## Appendix: Hertz–Millis exponents above the upper critical dimension

### A. Premises and conventions

An itinerant magnet near a continuous zero-temperature transition is described by a real order-parameter field $\phi$ with $N$ components in $d$ space dimensions. Units are $\hbar=k_B=1$. Wavevectors are measured in units of a cutoff $q_c$, so that $q\le 1$. Energies and temperatures are measured in units of $T_0$, the energy at which the damping term below equals the gradient term at $q=q_c$. The field is scaled so that the gradient term has coefficient one. The partition function is $Z=\int D\phi\,e^{-S}$, with

$$S=\frac12\sum_{n}\int_q\left[r+q^2+\frac{|\omega_n|}{q^{z-2}}\right]|\phi(q,\omega_n)|^2+\frac u4\int_0^{1/T}\!d\tau\int d^dx\,(\phi\cdot\phi)^2. \tag{1}$$

Here $\omega_n=2\pi nT$, $\int_q=\int d^dq/(2\pi)^d$ and $u>0$. The Fourier convention is $\int d\tau\,d^dx\,\phi^2=\sum_n\int_q|\phi|^2$. The further premises are:

1. $r$ and $u$ do not depend on temperature.
2. $z\ge2$ and $2<d<z+2$, which implies $d+z>4$.
3. The quartic term enters the correlation length through the self-consistent one-loop equation, and the free energy to first order in $u$.
4. The transition is approached from the disordered phase.

For an angular integral, $\int_q f(|q|)=K_d\int dq\,q^{d-1}f(q)$, where $K_3=1/(2\pi^2)$. The abbreviation

$$s=\frac{d+z-2}{z} \tag{2}$$

is used throughout. Premise 2 is equivalent to $1<s<2$ together with $z\ge 2$.

### B. Dimension of the quartic coupling

Rescale $x=bx'$, $\tau=b^z\tau'$ and $\phi=b^{-(d+z-2)/2}\phi'$. The measure with two gradients contributes $b^{d+z-2}$, which the two fields cancel, so the gradient term is unchanged. The damping term scales as $|\omega|q^{2-z}\to b^{-z+z-2}=b^{-2}$, exactly as $q^2$ does, and is unchanged too. The remaining parameters become

$$T'=b^zT,\qquad r'=b^2r,\qquad u'=b^{\,d+z-2(d+z-2)}u=b^{\,4-d-z}u. \tag{3}$$

The coupling $u$ therefore has dimension $4-d-z$. It is irrelevant under premise 2. Thermal fluctuations set the scale $b=T^{-1/z}$, at which $T'=1$ and the coupling has fallen to

$$u(T)=u\,T^{(d+z-4)/z}. \tag{4}$$

The next sections show that $u$ must nevertheless be kept.

### C. The one-loop equation

In the quartic term, replace one pair of fields by its average $\langle\phi_a\phi_b\rangle=G\,\delta_{ab}$. There are two ways to choose a pair within one scalar product and four ways to choose it across the two products, so

$$\frac u4(\phi\cdot\phi)^2\to\frac u4(2N+4)\,G\,\phi\cdot\phi=\frac12\lambda G\,\phi\cdot\phi,\qquad \lambda=(N+2)u. \tag{5}$$

The shift depends on neither $q$ nor $\omega_n$. The static propagator is $1/(m^2+q^2)$, the correlation length is $\xi=1/m$, and

$$m^2=r+\lambda G(m^2). \tag{6}$$

To evaluate $G$, define the relaxation rate $\omega_q=q^{z-2}(m^2+q^2)$. The propagator is $q^{z-2}/(\omega_q+|\omega_n|)$. It has the spectral form

$$\frac{q^{z-2}}{\omega_q+|\omega_n|}=\frac2\pi\int_0^\infty d\omega\,\frac{\omega}{\omega^2+\omega_n^2}\;\frac{\omega\,q^{z-2}}{\omega^2+\omega_q^2}, \tag{7}$$

because $\int_0^\infty d\omega\,\omega^2/[(\omega^2+a^2)(\omega^2+b^2)]=\pi/[2(a+b)]$ for positive $a$ and $b$. The frequency sum follows from $T\sum_n2\omega/(\omega^2+\omega_n^2)=\coth(\omega/2T)=1+2n(\omega)$, where $n(\omega)=1/(e^{\omega/T}-1)$. Hence $G=G_0+G_T$, with

$$G_0=\int_q\int_0^{\Omega}\frac{d\omega}{\pi}\frac{\omega\,q^{z-2}}{\omega^2+\omega_q^2},\qquad
G_T=\int_q\frac2\pi\int_0^\infty d\omega\,n(\omega)\frac{\omega\,q^{z-2}}{\omega^2+\omega_q^2}. \tag{8}$$

The zero-point part $G_0$ needs a frequency cutoff $\Omega$. The Bose factor makes the thermal part converge without one. At $T=0$ the transition, $m^2=0$, lies at $r_c=-\lambda G_0(0)$. Subtracting this from (6) gives

$$m^2+\lambda D(m^2)=r-r_c+\lambda G_T(m^2),\qquad D(m^2)=G_0(0)-G_0(m^2). \tag{9}$$

The difference $D$ has a finite limit for $\Omega\to\infty$, which is used from here on. Since $\int_0^\infty d\omega\,[\omega/(\omega^2+a^2)-\omega/(\omega^2+b^2)]=\ln(b/a)$,

$$D(m^2)=\frac{K_d}{\pi}\int_0^1dq\,q^{d+z-3}\ln\!\left(1+\frac{m^2}{q^2}\right). \tag{10}$$

The bound $\ln(1+y)\le y$ allows the limit $m\to0$ to be taken under the integral:

$$\frac{D(m^2)}{m^2}\to c=\frac{K_d}{\pi}\int_0^1dq\,q^{d+z-5}=\frac{K_d}{\pi(d+z-4)}. \tag{11}$$

This integral converges at small $q$ precisely when $d+z>4$, the condition that made $u$ irrelevant in (3). Zero-point fluctuations then change the coefficient of $m^2$ in (9) by a finite factor and leave its power unchanged.

### D. Thermal fluctuations at zero mass

At $m=0$ the rate is $\omega_q=q^z$. First extend the $q$ integral to infinity and substitute $q^z=\omega v$:

$$\int_0^\infty dq\,\frac{\omega\,q^{d+z-3}}{\omega^2+q^{2z}}=\frac{\omega^{s-1}}{z}\int_0^\infty dv\,\frac{v^{s-1}}{1+v^2}=\frac{\pi\,\omega^{s-1}}{2z\sin(\pi s/2)}. \tag{12}$$

The $v$ integral converges for $0<s<2$. The remaining frequency integral is $\int_0^\infty d\omega\,\omega^{s-1}n(\omega)=\Gamma(s)\zeta(s)T^s$ for $s>1$. Therefore

$$G_T(0)=A\,T^s,\qquad A=\frac{K_d\,\Gamma(s)\,\zeta(s)}{z\sin(\pi s/2)}. \tag{13}$$

The modes with $q>1$ were added in this step. Dropping $\omega^2$ from the denominator of their integrand bounds their contribution by

$$B(T)=K_d\,\frac2\pi\int_0^\infty d\omega\,\omega\,n(\omega)\int_1^\infty dq\,q^{d-z-3}=\frac{\pi K_d\,T^2}{3(z+2-d)}. \tag{14}$$

Because $s<2$, this is of higher order in $T$ than (13).

### E. Correlation length at the critical coupling

Set $r=r_c$. A mass raises $\omega_q$ and so lowers the integrand of $G_T$. Equation (9), with $D\ge0$, then gives $m^2\le\lambda AT^s$. With the scaled variables $q=T^{1/z}p$, $\omega=Tw$ and $m^2=T^{2/z}\mu$, the thermal part takes the form

$$G_T(m^2)=T^s g(\mu)+O(T^2),\qquad g(0)=A. \tag{15}$$

The integrand of $g$ increases monotonically to its massless form as $\mu\to0$, so $g(\mu)\to A$. The bound on $m^2$ gives $\mu\le\lambda A\,T^{(d+z-4)/z}$, which vanishes as $T\to0$. Inserting (11) and (15) into (9) yields

$$\xi^{-2}=\frac{\lambda A}{1+\lambda c}\,T^{(d+z-2)/z}\,[1+o(1)]. \tag{16}$$

In terms of the running coupling (4), the power law reads $\xi^{-2}\propto T^{2/z}\,u(T)$. Setting $u=0$ would remove the whole result, while assuming a nonzero amplitude at $u=0$ would give the wrong power $T^{2/z}$. This is the sense in which $u$ is *dangerously* irrelevant.

### F. Transition temperature

Now take $r<r_c$ and write (9) as

$$m^2+\lambda D(m^2)-\lambda G_T(m^2)=-(r_c-r). \tag{17}$$

The left side increases strictly with $m^2$, starting from $-\lambda G_T(0)$ and growing without bound. A disordered solution $m^2\ge0$ therefore exists if and only if $\lambda G_T(0)\ge r_c-r$. Since $G_T(0)$ increases with temperature, equality fixes a single transition temperature. To leading order in $r_c-r$, (13) gives

$$T_c=\left[\frac{r_c-r}{\lambda A}\right]^{z/(d+z-2)}. \tag{18}$$

At fixed $r_c-r$ this expression diverges as $u\to0$, a second sign of the dangerous irrelevance.

### G. Specific heat at the critical coupling

**Gaussian free energy.** Let $F$ be the free energy per volume. From (1), its derivative with respect to the mass is $\partial F/\partial m^2=NG/2$ in the Gaussian theory. The thermal part is measured from its value at infinite mass, where the field is frozen. It is

$$F_T=\frac N\pi\int_q\int_0^\infty d\omega\,\frac{\omega_q}{\omega^2+\omega_q^2}\,T\ln\!\left(1-e^{-\omega/T}\right). \tag{19}$$

To verify this, use

$$\frac{\partial}{\partial\omega_q}\frac{\omega_q}{\omega^2+\omega_q^2}=-\frac{\partial}{\partial\omega}\frac{\omega}{\omega^2+\omega_q^2},\qquad \frac{\partial\omega_q}{\partial m^2}=q^{z-2},$$

and integrate by parts in $\omega$. The boundary terms vanish, the derivative of the logarithmic factor is $n(\omega)$, and the result is $NG_T/2$ with $G_T$ from (8). Expression (19) also tends to zero for infinite mass.

**Effect of the interaction.** Expand around the massless Gaussian theory at $r=r_c$. Using $\langle(\phi\cdot\phi)^2\rangle=N(N+2)G^2$ and $r_c=-\lambda G_0$, the first-order correction is

$$\frac N2r_cG+\frac{N\lambda}{4}G^2=\frac{N\lambda}{4}\left(G_T^2-G_0^2\right), \tag{20}$$

where all averages are taken at zero mass. The cross terms have cancelled. The temperature-dependent part varies as $T^{2s}$ and contributes a term of order $T^{2s-2}=T^{2(d-2)/z}$ to $C/T$. This vanishes as $T\to0$. It is also smaller than $T^{(d-z)/z}$ by a factor of order $T^{(d+z-4)/z}$. The leading temperature dependence of $C/T$ thus follows from (19) with $\omega_q=q^z$.

**Mode integral.** With $C/T=-\partial^2F/\partial T^2$ and $x=\omega/T$, the logarithmic factor produces the weight

$$h(x)=\frac{x^2e^x}{(e^x-1)^2},\qquad \int_0^\infty dx\,h(x)=\frac{\pi^2}{3}.$$

Substituting $w=q^z$ and writing $p=d/z$,

$$\frac CT=\frac{NK_d}{\pi z}\int_0^\infty dx\,h(x)\int_0^1dw\,\frac{w^{p}}{w^2+T^2x^2}. \tag{21}$$

**Case $d=z$.** Here $p=1$ and the inner integral is $\tfrac12\ln[1+1/(Tx)^2]$, which tends to $\ln(1/T)-\ln x$. Consequently

$$\frac CT=\frac{\pi NK_d}{3z}\left[\ln\frac1T-L\right]+o(1),\qquad L=\frac{3}{\pi^2}\int_0^\infty dx\,h(x)\ln x=\psi(3)+\frac{\zeta'(2)}{\zeta(2)}, \tag{22}$$

where $\psi$ is the digamma function. The closed form follows by differentiating $\int_0^\infty dx\,x^\epsilon h(x)=\Gamma(3+\epsilon)\zeta(2+\epsilon)$ at $\epsilon=0$. The constant is $L=$ 0.353.

**Case $d\ne z$.** Premise 2 implies $0<p<3$. Put $a=Tx$. For $p<1$, extend the inner integral to infinity and subtract the part above $w=1$. For $p>1$, first split $w^p/(w^2+a^2)=w^{p-2}-a^2w^{p-2}/(w^2+a^2)$. Both routes give

$$\int_0^1dw\,\frac{w^p}{w^2+a^2}=\frac1{p-1}+\frac{\pi\,a^{p-1}}{2\cos(\pi p/2)}+R,\qquad |R|\le\frac{a^2}{3-p}. \tag{23}$$

With $\int_0^\infty dx\,x^{p-1}h(x)=\Gamma(p+2)\zeta(p+1)$, the fluctuation part becomes

$$\frac CT=\frac{NK_d}{\pi z}\left[\frac{\pi^2}{3(p-1)}+\frac{\pi\,\Gamma(p+2)\,\zeta(p+1)}{2\cos(\pi p/2)}\,T^{(d-z)/z}\right]+O(T^2). \tag{24}$$

For $d<z$ the cosine is positive and the second term diverges as $T\to0$. For $d>z$ the cosine is negative, and $C/T$ falls below a finite constant by an amount proportional to $T^{(d-z)/z}$. In particular, $d=3$ and $z=2$ give $C/T=\gamma_0-aT^{1/2}$, where now

$$\gamma_0=\frac{\pi NK_3}{3},\qquad a=\frac{NK_3}{2\sqrt2}\,\Gamma(7/2)\,\zeta(5/2). \tag{25}$$

### H. Results in three dimensions

| Quantity | General law | $d=3,\ z=2$ | $d=3,\ z=3$ |
|---|---|---|---|
| $\xi^{-2}$ at $r=r_c$ | $T^{(d+z-2)/z}$ | $T^{3/2}$ | $T^{4/3}$ |
| $T_c$ for $r<r_c$ | $(r_c-r)^{z/(d+z-2)}$ | $(r_c-r)^{2/3}$ | $(r_c-r)^{3/4}$ |
| $C/T$ at $r=r_c$ | $T^{(d-z)/z}$ term for $d\ne z$ | $\gamma_0-aT^{1/2}$ | $\ln(1/T)$ |

The laws hold at low temperature and small $r_c-r$ under the premises of Section A.

### I. Numerical illustration: a model Pd–Ni ferromagnet

Consider a three-dimensional model ferromagnet of the Pd–Ni kind, with $N=3$ and damping $|\omega|/q$, so that $z=3$. Let $X$ be the nickel fraction and $X_c$ its critical value. The model assumes a linear tuning $r_c-r=\kappa(X-X_c)$ with $\kappa=$ 1, a coupling $u=$ 1 and an energy scale $T_0=$ 500 K.

For $d=z=3$, (2) gives $s=4/3$ and (13) gives $A=$ 0.0627. With $\lambda=5u$, restoring the temperature unit in (18) yields

$$T_c=T_0\left[\frac{\kappa(X-X_c)}{5uA}\right]^{3/4}. \tag{26}$$

| $X-X_c$ | $T_c$ (K) |
|---|---|
| 0.002 | 11.3 |
| 0.004 | 19.0 |

Doubling the distance from the critical composition multiplies $T_c$ by $2^{3/4}=$ 1.68. At the higher of the two temperatures, the cutoff bound (14) is a fraction 0.048 of the retained term $AT^{4/3}$. These temperatures belong to the model with its assumed parameters.

How does the transition temperature depend on the irrelevant coupling $u$? The plot shows (26) against $X-X_c$ for three values of $u$, with $\kappa=$ 1 and $T_0=$ 500 K held fixed. Each curve rises from zero and flattens with distance, and at a given composition the weaker coupling has the higher $T_c$.

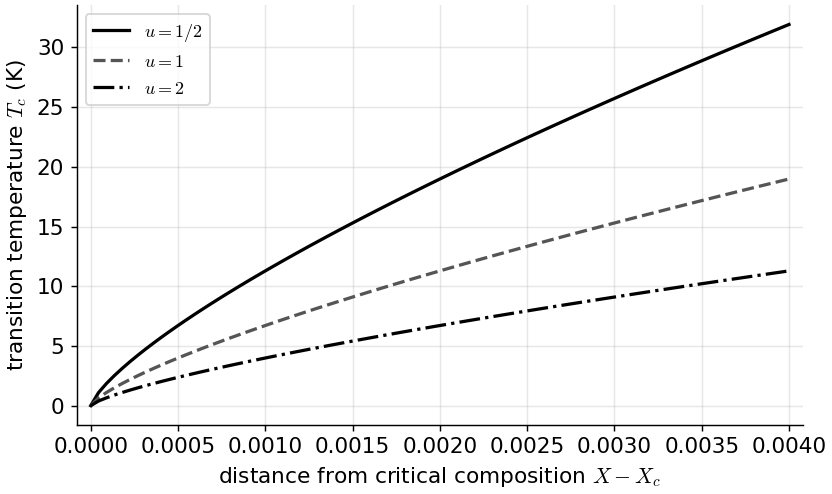

